# Lateral contrast price of erasing standing waves

**Result.** A resist film of refractive index $n$ holds acid in a standing wave of vertical period $P=\lambda/(2n)$ and in a lateral image of pitch $p$. If isotropic diffusion reduces the standing wave to a fraction $R$ of its initial modulation, the lateral image keeps the fraction

$$
R_x=R^{\,s^2},\qquad s=\frac{P}{p}=\frac{\lambda}{2np}. \tag{1}
$$

Here $\lambda$ is the vacuum wavelength, and modulation means the amplitude of a cosine divided by the mean acid concentration. The contrast price is the lost part, $1-R_x$.

**Setting.** An implant resist on oxide-covered silicon is exposed at 248 nm with a pitch of 500 nm. The resist index is an assumed parameter, $n=$ 1.75. The bake is to reduce the standing wave to $R=$ 0.1. Equation (1) then gives $R_x=$ 0.955, a price of 4.52 percent. These values belong to the model resist with the assumed index.

**Premises.**

- The resist and the oxide do not absorb, and the acid formed is proportional to the local light intensity.
- The initial acid profile is the product of a lateral cosine and a vertical standing wave with the period of normal incidence.
- The diffusion coefficient $D$ is the same in all directions and at all points. Acid may also be lost at a uniform first-order rate $\gamma\ge 0$.
- No acid crosses the top or bottom face of the resist, and each face lies at an extremum of the standing wave.

The coordinate $x$ runs across the lines, and $z$ is the height above the oxide. The diffusion length after a bake time $t$ is defined by $L^2=2Dt$, the mean square displacement along one axis.

## Wrong attempt: the vacuum wavelength inside the resist

**This attempt is wrong, and so is its final answer.** The subscript w marks its false quantities.

The light has wavelength $\lambda$, so the incident and reflected waves have wavenumber $2\pi/\lambda$. Their interference gives the standing wave

$$
q_w=2\,\frac{2\pi}{\lambda}=\frac{4\pi}{\lambda},\qquad P_w=\frac{\lambda}{2}. \tag{W1}
$$

Diffusion damps a cosine of wavenumber $q_w$ by $\exp(-q_w^2L_w^2/2)$. Setting this factor equal to $R$ gives the diffusion length

$$
L_w=\frac{\lambda}{4\pi}\sqrt{2\ln\frac1R}. \tag{W2}
$$

The lateral cosine has wavenumber $2\pi/p$, so it keeps

$$
R_{x,w}=\exp\!\left[-\frac12\left(\frac{2\pi}{p}\right)^2L_w^2\right]
=R^{\,[\lambda/(2p)]^2}. \tag{W3}
$$

In the setting this yields a period of 124 nm, a diffusion length of 42.4 nm and a lateral fraction of 0.868. The false conclusion is that erasing the standing wave costs 13.2 percent of the lateral modulation.

## Symptom: a rotated standing wave gets a different answer

Let two opposite plane waves travel along $x$ in the same resist, instead of along $z$. They write the same fringes as the vertical standing wave, turned through a right angle. Isotropic diffusion cannot distinguish the two directions, so the lateral fringes must also keep the fraction $R$.

In a medium of index $n$ the wavelength is $\lambda/n$, and opposite waves form fringes of period $\lambda/(2n)$. Inserting $p=\lambda/(2n)$ in (W3) gives

$$
R_{x,w}=R^{\,n^2}.
$$

For the setting's $R$ and the assumed index this is 8.66 × 10⁻⁴, whereas isotropy requires 0.1. The two agree for $0<R<1$ and $n>0$ if and only if $n=1$. The attempt has therefore treated the vertical pattern as if it lay in vacuum.

## The faulty line

The fault is in (W1). At normal incidence the field amplitude $E$ in the resist obeys

$$
\frac{d^2E}{dz^2}+n^2\left(\frac{2\pi}{\lambda}\right)^2E=0. \tag{2}
$$

The wave used in the attempt, $E=e^{-2\pi i z/\lambda}$, leaves the remainder

$$
(n^2-1)\left(\frac{2\pi}{\lambda}\right)^2E,
$$

which is nonzero for $n>1$. The wavenumber must be $k=2\pi n/\lambda$. Lines (W2) and (W3) apply the correct damping law, but to the wrong vertical period.

## Mended derivation

### 1. Period of the standing wave

With time dependence $e^{-i\omega t}$, a downward wave of unit amplitude and its reflection from the oxide-covered silicon give

$$
E=e^{-ikz}+|r|e^{i\phi}e^{ikz},\qquad k=\frac{2\pi n}{\lambda}.
$$

The complex reflection amplitude at the oxide surface is $r=|r|e^{i\phi}$. Further reflections at the top of the resist multiply both waves by a common factor and leave the shape of the pattern unchanged. The intensity is proportional to

$$
|E|^2=1+|r|^2+2|r|\cos(2kz+\phi). \tag{3}
$$

Its vertical wavenumber and period are

$$
q=2k=\frac{4\pi n}{\lambda},\qquad P=\frac{2\pi}{q}=\frac{\lambda}{2n}. \tag{4}
$$

The oxide and the silicon enter through $|r|$ and $\phi$. They set the strength and position of the fringes, while the resist index and the wavelength set the period.

### 2. Extrema at the faces

For an oxide of thickness $d_{ox}$ and real index $n_{ox}$,

$$
r=\frac{r_1+r_2e^{2i\beta}}{1+r_1r_2e^{2i\beta}},\qquad
\beta=\frac{2\pi n_{ox}d_{ox}}{\lambda}.
$$

Here $r_1$ is the real reflection amplitude of the resist–oxide boundary, and $r_2$ is the complex one of the oxide–silicon boundary. An oxide thickness for which $2\beta+\arg r_2$ is a whole multiple of $\pi$ makes $r$ real. The standing wave then has an extremum at $z=0$. A resist thickness equal to a whole number of half periods $P/2$ puts another extremum at the top face.

With these thicknesses the vertical profile is proportional to $1+V\cos qz$, where $V=2r/(1+r^2)$ may have either sign. Its slope vanishes at both faces, as the condition of no flux requires.

### 3. Diffusion of the two patterns

Let $K=2\pi/p$, let $m$ be the initial lateral modulation, and let $H$ be the initial mean acid concentration. The initial profile is

$$
h(x,z,0)=H(1+m\cos Kx)(1+V\cos qz).
$$

During the bake the acid concentration obeys

$$
\frac{\partial h}{\partial t}
=D\left(\frac{\partial^2h}{\partial x^2}+\frac{\partial^2h}{\partial z^2}\right)-\gamma h. \tag{5}
$$

Each second derivative of a cosine returns that cosine times minus its squared wavenumber. The solution is therefore

$$
h=He^{-\gamma t}
\left(1+me^{-K^2Dt}\cos Kx\right)
\left(1+Ve^{-q^2Dt}\cos qz\right). \tag{6}
$$

The product form survives the bake. The uniform loss multiplies the mean and both patterns by the same factor, so it cancels from the modulations. With $L^2=2Dt$ the retained fractions are

$$
R=e^{-q^2L^2/2},\qquad R_x=e^{-K^2L^2/2}. \tag{7}
$$

The same factors follow from random displacements. If a displacement $u$ is normally distributed with zero mean and variance $L^2$, the average of $\cos[q(z-u)]$ is $e^{-q^2L^2/2}\cos qz$. Reflection of the film at its faces continues the vertical cosine smoothly, so this average also meets the condition of no flux.

### 4. Elimination of the diffusion length

The first equation in (7) gives

$$
L=\frac{\lambda}{4\pi n}\sqrt{2\ln\frac1R}. \tag{8}
$$

Taking logarithms of both equations gives

$$
\frac{\ln R_x}{\ln R}=\frac{K^2}{q^2}
=\left(\frac{P}{p}\right)^2
=\left(\frac{\lambda}{2np}\right)^2,
$$

which proves (1). Neither $D$ nor $t$ remains once $R$ is prescribed. For $p>P$ the exponent is smaller than one, so the lateral image keeps a larger fraction than the standing wave.

If the lateral image also contains a cosine of wavenumber $jK$, with $j$ a positive integer, linearity gives that component the fraction $R^{j^2s^2}$. In the setting the second harmonic would keep 0.831.

## Size of the error

The table compares the false and mended results for the same required $R$. Its last two rows use a specification that at least 90 percent of the lateral modulation must remain. Writing this least fraction as $F$, equation (1) gives the smallest pitch at fixed $R$ and the smallest standing-wave fraction at fixed pitch:

$$
p_{min}=P\sqrt{\frac{\ln R}{\ln F}},\qquad
R_{min}=F^{1/s^2}. \tag{9}
$$

The false column replaces $P$ by $P_w$ in both formulas.

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Vertical period (nm) | 124 | 70.9 |
| Diffusion length (nm) | 42.4 | 24.2 |
| Exponent of $R$ | 0.0615 | 0.0201 |
| Lateral fraction kept | 0.868 | 0.955 |
| Lateral modulation lost (percent) | 13.2 | 4.52 |
| Smallest pitch at required $R$ (nm) | 580 | 331 |
| Smallest $R$ at the set pitch | 0.180 | 0.00527 |

The attempt overstates the price by a factor of 2.92. The diffusion length is too long by the factor $n$, and the logarithm of the lateral fraction is too large in magnitude by the factor $n^2$. As the price tends to zero, the ratio of the two prices tends to $n^2$, because $1-e^{-a}$ has unit slope at $a=0$.

The error reverses the decision in this setting. The false lateral fraction lies below the specification, and the mended one lies above it. The attempt rejects a bake that the model accepts.

Pitch $p$ is varied in the plot of the lateral fraction kept, with $R=$ 0.1, $\lambda=$ 248 nm and the assumed index $n=$ 1.75 held fixed. The false curve lies below the mended one and reaches the specified fraction $F=$ 0.9 only at 580 nm, instead of 331 nm. The set pitch of 500 nm lies between these two crossings, where the two results lead to opposite decisions.

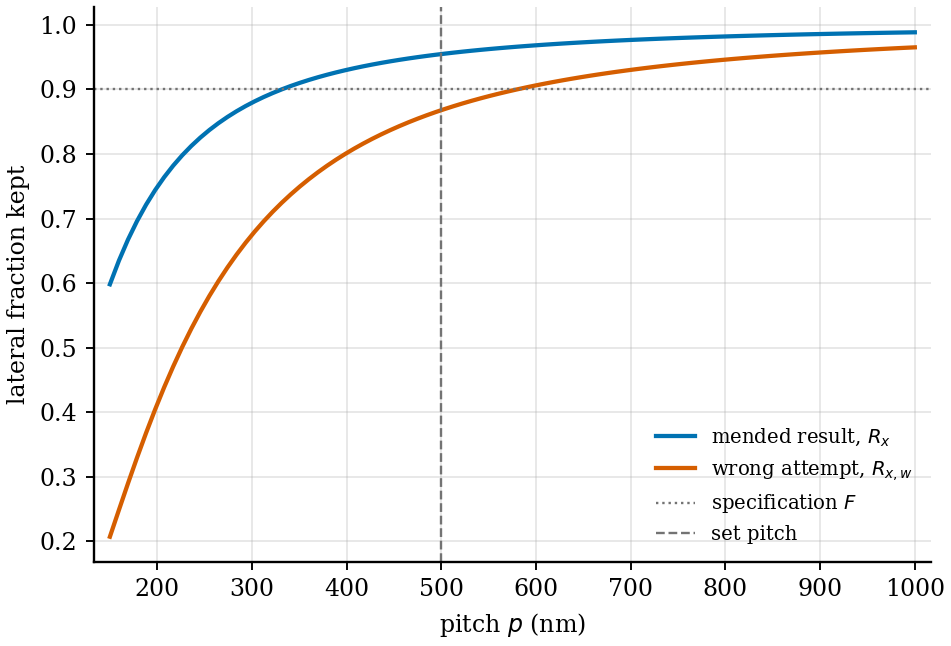

There is a second consequence if the bake is actually run to the length $L_w$. The lateral fraction then really is 0.868, because (W3) applies the correct damping law to that length. The standing wave, however, falls to $R^{n^2}=$ 8.66 × 10⁻⁴ instead of the required 0.1. The extra lateral loss comes from diffusion beyond the target.

## What the contrast price buys

Take the resist edge as the contour on which the acid concentration equals its mean, $He^{-\gamma t}$. Without a standing wave an edge lies at $x=p/4$. Let the standing wave displace it by $\delta$, and write $M=mR_x$ and $v=VR\cos qz$. Since $\cos(\pi/2+K\delta)=-\sin K\delta$, equation (6) gives

$$
M\sin K\delta=\frac{v}{1+v}. \tag{10}
$$

To first order in $V$ the displacement is

$$
\delta=\frac{VR}{KmR_x}\cos qz. \tag{11}
$$

Before the bake the same expression holds with $R=R_x=1$. Diffusion thus multiplies the amplitude of the sidewall ripple by

$$
\frac{R}{R_x}=R^{\,1-s^2}. \tag{12}
$$

In the setting this factor is 0.105. It is larger than $R$, because the loss of lateral modulation makes the edge more sensitive to the remaining standing wave. For $p>P$ the exponent in (12) is positive, so the ripple still decreases as $R$ decreases.

## Correction for two tilted waves

The period $\lambda/(2n)$ in the premises belongs to normal incidence. A lateral image made by two tilted waves shows how the exponent changes when their angle is retained.

Let two equal waves, in phase at $x=0$ and polarized along the lines, travel in the resist at angles $\pm\theta$ to the film normal. Both have the same reflection amplitude $r$ by symmetry. Their total intensity is proportional to

$$
\left[1+\cos(2kx\sin\theta)\right]
\left[1+|r|^2+2|r|\cos(2kz\cos\theta+\phi)\right]. \tag{13}
$$

This is again a product of a lateral and a vertical pattern. The periods are

$$
p=\frac{\lambda}{2n\sin\theta},\qquad
P_\theta=\frac{\lambda}{2n\cos\theta}.
$$

The first relation gives $\sin\theta=s$. With extrema again at both faces, the diffusion argument gives

$$
R_x=R^{(P_\theta/p)^2}=R^{\tan^2\theta}
=R^{\,s^2/(1-s^2)}, \tag{14}
$$

where $R$ now refers to the standing wave of period $P_\theta$. In the setting the lateral fraction changes from 0.9548 to 0.9539. This shift of 9.0 × 10⁻⁴ is smaller than the shift of 0.087 caused by omitting the refractive index.